# Prediction: the linear range for a pair twice as large

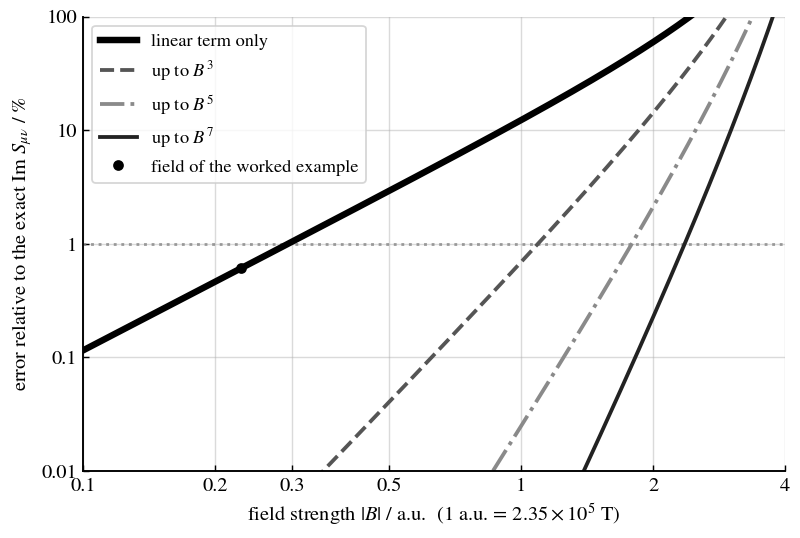

The curves test power series in the field $B$ for the imaginary part of one overlap, $S_{\mu\nu}$. It joins an s and a p Gaussian on different centres of a model system, both carrying London phases; the field direction is fixed.

Now double every length: the centre coordinates, measured from the point where the London phases vanish, and the orbital widths.

**Prediction:** all four curves keep their shapes and slide left by a factor of four in field. The phase in the overlap integral contains $B$ times a length squared, so a quarter of the field gives the same overlap.

The thick line now meets the dotted 1% line near 0.3 a.u. After doubling, the linear formula should hold to 1% only up to about $0.3/4\approx0.075$ a.u., or $1.8\times10^4$ T.

To find the dot's new height, follow the present thick line to four times the dot's field. Its slope there is close to two, so the error grows about $4^2=16$-fold. Directly below, the dashed curve shows whether adding the $B^3$ term would bring the larger pair back within 1% at the dot's original field. It would, with roughly a factor of two to spare.